Gap and velocity of doped graphene from the Cini–Touschek angle

A graphene sheet lies on a substrate that raises the energy of sublattice A by Δ and lowers that of sublattice B by Δ, opening a gap 2Δ. At four electron densities n, two quantities are recorded at the Fermi level: the cyclotron mass M and the sublattice polarisation P, which is the probability on A minus the probability on B. The values are made for this exercise and rounded as data are; mₑ is the free electron mass.

Row | n (cm⁻²) | M/mₑ | P
1 | 2 × 10¹² | 0.0279 | 0.112
2 | 4 × 10¹² | 0.0390 | 0.086
3 | 6 × 10¹² | 0.0482 | 0.063
4 | 8 × 10¹² | 0.0553 | 0.060

Write u(X) for the standard error of X. The readings have independent errors u(M) = 0.0002 mₑ and u(P) = 0.005, rounding included, and the densities count as free of error until note 13. Wanted are the band velocity v, the half gap Δ and the Cini–Touschek angle, with their errors.

1. On the Hamiltonian.

The model has independent electrons at zero temperature, two spin states, and two uncoupled valleys. With Pauli matrices σ for the sublattice and τ for the valley, and momentum p measured from the valley centre, each spin state obeys

H = v α·p + βΔ, with α₁ = τz σx, α₂ = σy, β = σz.

We take this form to hold at all momenta that occur, with v > 0 and Δ ≥ 0 independent of density. All inferred values belong to this model. The three matrices are Hermitian, anticommute and square to 1. Notes 2 to 4 need no more than that, so they also hold for a free Dirac particle, with v = c and Δ = mc².

2. On why the exponential is a rotation.

Momentum is conserved, so treat p as a numerical vector, p ≠ 0. Put a = α·p/|p| and K = βa. From a† = a, β† = β, a² = β² = 1 and aβ = −βa follow K† = −K and K² = −1. With φ = 2|p|θ the exponential series therefore sums to a unitary matrix,

U(φ) = exp(β α·p θ) = cos(φ/2) + K sin(φ/2).

K anticommutes with both a and β, so HU† = UH and UHU† = U²H. This is where the half angle doubles. Using Ka = β and Kβ = −a,

UHU† = (v|p| cos φ − Δ sin φ) a + (Δ cos φ + v|p| sin φ) β.

The pair of coefficients of a and β turns through φ like a plane vector.

3. On the choice of angle.

Define E = √(v²|p|² + Δ²) and an angle χ, with 0 ≤ χ < π/2, by v|p| = E cos χ and Δ = E sin χ. Then

UHU† = E [a cos(φ + χ) + β sin(φ + χ)].

The Cini–Touschek choice φ = −χ removes β:

tan(2|p|θ) = −Δ/(v|p|), H′ = (α·p/|p|) √(v²|p|² + Δ²).

For a free particle with c = 1 the condition reads tan(2|p|θ) = −m/|p|. The tangent leaves the branch open: φ = π − χ solves the same condition and gives −Ea. We take the branch on which U tends to 1 as Δ tends to 0.

4. On the relation to Foldy–Wouthuysen.

The choice φ = π/2 − χ removes a instead and gives the Foldy–Wouthuysen form Eβ, with tan φ = v|p|/Δ. The two angles differ by π/2 at every momentum. Since both rotations have the generator K,

U(π/2 − χ) = (1 + K) U(−χ)/√2.

The connecting factor depends on the direction of p, but neither on |p| nor on Δ. For Δ > 0 and p → 0, χ tends to π/2. The Foldy–Wouthuysen matrix then tends to 1, while the Cini–Touschek matrix approaches (1 − K)/√2, which depends on the direction of approach. Hence the premise p ≠ 0.

5. On which blocks are decoupled.

A chirality matrix must commute with α₁ and α₂ and anticommute with β. Here Γ = τy σy does so. It has Γ² = 1 and zero trace, so its eigenspaces Γ = ±1 are two-dimensional. The term βΔ connects them, whereas H′ = Ea commutes with Γ and falls into two 2 × 2 blocks.

These blocks are not the valleys. The valley matrix τz commutes with H before any rotation, and it anticommutes with Γ. A state of definite chirality thus has equal weight in the two valleys.

6. On the powers of m/|p|.

H′ has no remaining coupling between the blocks, whatever the size of x = Δ/(v|p|), the counterpart of m/|p|. Powers of x appear on expanding, for x < 1:

χ = arctan x = x − x³/3 + …,

E = v|p| (1 + x²/2 − x⁴/8 + …).

A coupling survives if the angle is truncated. For φ = −x, note 2 gives β the coefficient v|p|(x cos x − sin x) = −Δx²/3 + …. For the inverse problem the orders matter: the gap enters the angle at first order in x, but the energy at second order.

7. On where the mass term has gone.

Observables must be rotated along with the states. The polarisation is the expectation value of β, and by note 2

U(−χ) β U(−χ)† = β cos χ + a sin χ.

A conduction state of H′ has a = +1. In it ⟨β⟩ = ⟨aβa⟩ = −⟨β⟩, so the first term averages to zero and

P = sin χ = Δ/E.

The polarisation therefore measures the Cini–Touschek angle directly. Using the unrotated β with the rotated states would give zero for every Δ.

8. On passing from states to readings.

Let k = |p|/ħ at the Fermi level. Two spins and two valleys give n = 4πk²/(2π)², so k = √(πn). The cyclotron mass is defined as 1/(2π) times the derivative, with respect to E, of the orbit area π|p|² = π(E² − Δ²)/v². This gives M = E/v². With the wave numbers q = Δ/(ħv) and r = √(k² + q²), the forward model is

M = ħr/v, P = q/r, tan χ = q/k.

The polarisations depend on the single parameter q. The masses then supply v.

9. On trying the masses alone.

The squared mass y = M² is linear in density: y = b₀ + b₁n, with b₀ = Δ²/v⁴ and b₁ = πħ²/v². Here and below, errors are propagated to first order and weights are held fixed. Row i has weight gᵢ = 1/[2Mᵢ u(M)]². Define Sⱼ = Σ gᵢnᵢʲ, Tⱼ = Σ gᵢnᵢʲyᵢ and D = S₀S₂ − S₁². Least squares gives

b₀ = (S₂T₀ − S₁T₁)/D.

Each yᵢ enters with coefficient gᵢ(S₂ − S₁nᵢ)/D and has variance 1/gᵢ. Summing the contributions gives u(b₀)² = S₂/D. The data yield b₀ = 1.1 × 10⁻⁵ mₑ² with u(b₀) = 1.6 × 10⁻⁵ mₑ². The intercept is smaller than its error, so these masses alone do not distinguish a gapped sheet from a gapless one.

The cause shows in the ratio M₁/M₄ = r₁/r₄, from which v cancels. Since ∂ ln r/∂ ln q = P²,

δq/q = (δM₁/M₁ − δM₄/M₄)/(P₁² − P₄²).

Relative mass errors are amplified by a factor of order 1/χ², here 110.

10. On inverting the polarisations.

Each row gives qᵢ = kᵢ tan χᵢ = kᵢPᵢ/√(1 − Pᵢ²). Differentiation gives

u(qᵢ) = kᵢ u(P)/(1 − Pᵢ²)^(3/2), or δq/q = δP/[P(1 − P²)].

The factor multiplying δP is of order 1/χ, and equals 9.0 in row 1.

Row | k (nm⁻¹) | qᵢ (nm⁻¹) | u(qᵢ) (nm⁻¹)
1 | 0.2507 | 0.0283 | 0.0013
2 | 0.3545 | 0.0306 | 0.0018
3 | 0.4342 | 0.0274 | 0.0022
4 | 0.5013 | 0.0301 | 0.0025

With weights wᵢ = 1/u(qᵢ)², the mean is q = Σwᵢqᵢ/Σwᵢ and its variance is 1/Σwᵢ:

q = (0.02891 ± 0.00088) nm⁻¹.

The squared residuals, each in units of its variance, sum to 1.9. This is below the value 3 expected for three degrees of freedom, so the rows are consistent with one density-independent q.

11. On recovering velocity and gap.

With q known, form rᵢ = √(kᵢ² + q²). The masses obey M = sr with slope s = ħ/v, and their equal errors give the least-squares value

s = ΣrᵢMᵢ/Σrᵢ².

Then v = ħ/s = 1049.9 km/s and Δ = ħvq = 19.98 meV. The normalised squared residuals of the masses sum to 2.7, again below 3. These parameters predict the intercept b₀ = (sq)² = 1.0 × 10⁻⁵ mₑ², within one standard error of the value in note 9.

12. On how the errors carry through.

The slope depends on the masses directly and on the polarisations through q. Using ∂rᵢ/∂q = q/rᵢ, and ∂(Σrᵢ²)/∂q = 8q for four rows,

δs/s = ε − κ δq/q,

ε = Σrᵢ δMᵢ/(s Σrᵢ²), κ = q² [8 − ΣMᵢ/(srᵢ)]/Σrᵢ².

Because v = ħ/s and Δ = ħ²q/s,

δv/v = κ δq/q − ε, δΔ/Δ = (1 + κ) δq/q − ε.

The errors ε and δq come from different readings and are independent. With ρ = u(q)/q and u(ε) = u(M)/(s√(Σrᵢ²)),

[u(v)/v]² = κ²ρ² + u(ε)²,

[u(Δ)/Δ]² = (1 + κ)²ρ² + u(ε)².

The covariance of the two relative errors is κ(1 + κ)ρ² + u(ε)². Numerically κ = 0.0053, ρ = 3.0% and u(ε) = 0.23%, so

v = (1049.9 ± 2.4) km/s,

Δ = (19.98 ± 0.61) meV,

with correlation coefficient 0.14. The gap is 2Δ = (40.0 ± 1.2) meV. The masses contribute most of the variance of v, and the polarisations most of that of Δ.

13. On errors common to all rows.

If every density is too large by a factor 1 + η, then k, q and r grow by √(1 + η) and s shrinks by that factor. The inferred v grows by √(1 + η) and Δ by 1 + η. The normalised residuals stay the same, so the fits cannot reveal this error. An assumed η = 0.02 shifts Δ by 0.40 meV and v by 10.4 km/s, the latter more than its standard error.

A common offset P₀ in the polarisations shifts q by

δq = P₀ Σwᵢkᵢ(1 − Pᵢ²)^(−3/2)/Σwᵢ,

and Δ by (1 + κ)Δ δq/q. An assumed P₀ = 0.005, equal to the error of one reading, moves Δ by 1.2 meV. This exceeds u(Δ), because the four shifts add with the same sign.

14. On the angle recovered.

From χ = arctan(q/k) follows u(χ) = ρ sin χ cos χ. The Cini–Touschek angle 2|p|θ = −χ is −(6.58 ± 0.20)° at the lowest density and −(3.30 ± 0.10)° at the highest. The expansion parameter x = q/k is at most 0.115, so the series of note 6 converge in every row.

A conduction state ψ′ of H′ with definite chirality corresponds to the original state U(−χ)†ψ′ = cos(χ/2) ψ′ + sin(χ/2) Kψ′. Since K reverses Γ, the opposite chirality has weight sin²(χ/2), which is 0.33% in row 1. In that row the gap raises E, and with it M, by a relative amount √(1 + x²) − 1 = 0.66%, less than the 0.72% error of the mass reading. The same gap produces a polarisation that lies 22 standard errors from zero.

A nearly constant factor of about 25 separates the two effects of the gap, the polarisation P = q/r and the mass shift s(r − k), when each is plotted against density in units of the standard error of one reading. The curves hold v = 1049.9 km/s and Δ = 19.98 meV fixed, and both fall roughly as 1/√n. The polarisation readings follow the upper curve, while the mass shift stays below one standard error at all four recorded densities.

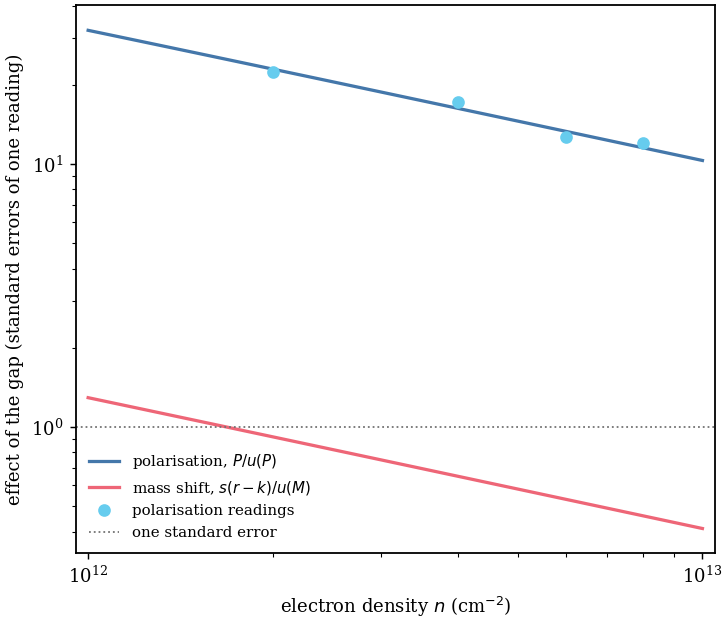

